# Which critical radius applies to antimony precipitates in implanted silicon?

I am modelling elemental Sb precipitates in Si at 850 °C, with dopant supersaturation $C/C_s$ = 4 and self-interstitial supersaturation $S=C_I/C_I^{\rm eq}$ = 10. My assumed parameters are:

- volume per precipitated atom $v$ = 0.03 nm³
- interface energy $g$ = 0.5 J/m²
- precipitate bulk modulus $B$ = 40 GPa
- $m$ = 0.4 interstitials emitted per precipitated atom, to make room
- remaining linear misfit $\varepsilon$ = 0.02

Can I just use the Gibbs–Thomson formula?

## Answer

Take an isolated sphere of $n=4\pi R^3/(3v)$ atoms, with $g$, $v$, $m$ and $\varepsilon$ constant and no interface stress. Dopant and interstitials are ideal dilute solutes. $C_s$ is the solubility against flat, unstrained Sb at $S=1$.

### The wrong attempt

Each atom leaving solution releases $kT\ln(C/C_s)$, and the interface costs $g$ per area:

$$\Delta G=-nkT\ln(C/C_s)+4\pi R^2g.\qquad\text{(1, wrong here)}$$

Since $dR/dn=v/(4\pi R^2)$, setting $d\Delta G/dn=0$ gives

$$C_{\rm eq}(R)=C_s\exp\frac{2gv}{RkT},\qquad R_0=\frac{2gv}{kT\ln(C/C_s)}.$$

The wrong critical radius is $R_0$ = 1.40 nm.

### The symptom

$R_0$ does not contain $S$. Take two crystals with equal $C$, one with $S>1$ and one with $S=1$, each holding a precipitate of radius $R_0$. Grow the first by one atom, shrink the second by one, and transfer a dissolved atom to restore the concentrations.

According to (1), no step costs work, and the changes in the precipitates' own free energies cancel. Yet $m$ interstitials have effectively moved into the supersaturated crystal, raising the free energy by $mkT\ln S$. That violates the second law.

Likewise $R_0$ contains no $\varepsilon$: the lattice is being strained for free.

### The faulty line

Equation (1) takes $kT\ln(C/C_s)$ as the whole driving force. That holds for $\varepsilon=0$ and $S=1$. Here each added atom also pays for strain and for its emitted interstitials.

### The mended derivation

Let the matrix be infinite, isotropic and linearly elastic, with shear modulus $\mu$. Its radial displacement $u=aR^3/r^2$ stores $6\mu a^2$ per unit precipitate volume. The precipitate, with uniform elastic strain $a-\varepsilon$, stores $\tfrac92B(a-\varepsilon)^2$. The sum is least at $a=3B\varepsilon/(3B+4\mu)$, giving an energy per atom

$$w=\frac{18B\mu\,\varepsilon^2v}{3B+4\mu}.$$

Each emitted interstitial costs $kT\ln S$, so

$$\Delta G=-nf+4\pi R^2g,\qquad f=kT\ln(C/C_s)-mkT\ln S-w.$$

Now $d\Delta G/dn=0$ gives

$$\boxed{C_{\rm eq}(R)=C_sS^m\exp\frac{w+2gv/R}{kT},\qquad R^*=\frac{2gv}{f}}$$

For $f>0$, $R^*$ is the maximum of $\Delta G$. The two-crystal transfer now costs the required $mkT\ln S$.

### The size of the error

The compiled Si constants (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. Assume that they hold at the anneal temperature and use the Voigt average $\mu=\tfrac15(C_{11}-C_{12})+\tfrac35C_{44}$ = 68.0 GPa. The model then gives:

| Costs included | Driving force (meV) | Critical radius (nm) |
|---|---|---|
| Neither (wrong) | 134.2 | 1.40 |
| Strain alone | 124.8 | 1.50 |
| Interstitials alone | 45.0 | 4.16 |
| Both (correct) | 35.7 | 5.25 |

The attempt underestimates the critical radius by a factor of 3.76, and $C_{\rm eq}$ by $S^me^{w/kT}$ = 2.77 at every radius. Precipitates between 1.40 and 5.25 nm, which it predicts to grow, dissolve. For $S$ above 25, $f$ is negative and precipitates of every size dissolve.

Setting $d\Delta G/dn=0$ gave the wrong and the mended $C_{\rm eq}(R)$, both plotted here at 850 °C, with $S$ = 10 and $\varepsilon$ = 0.02 in the mended one. A precipitate grows only where its curve lies below the actual $C/C_s$ = 4. Strain and interstitials lift the whole curve by the factor 2.77, which moves the crossing from $R_0$ = 1.40 nm to $R^*$ = 5.25 nm.

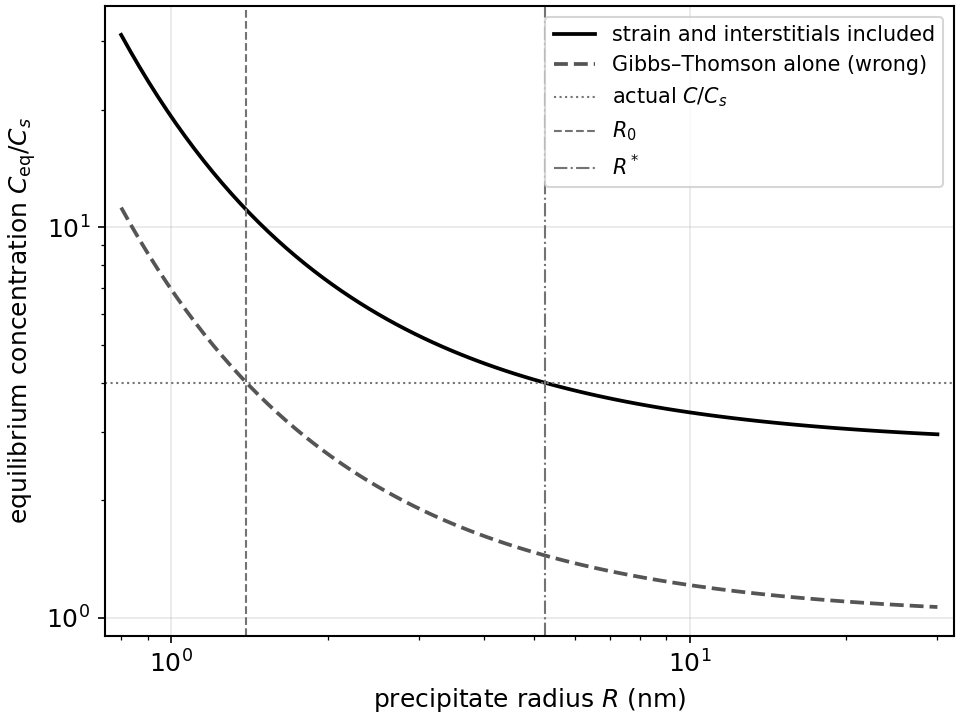

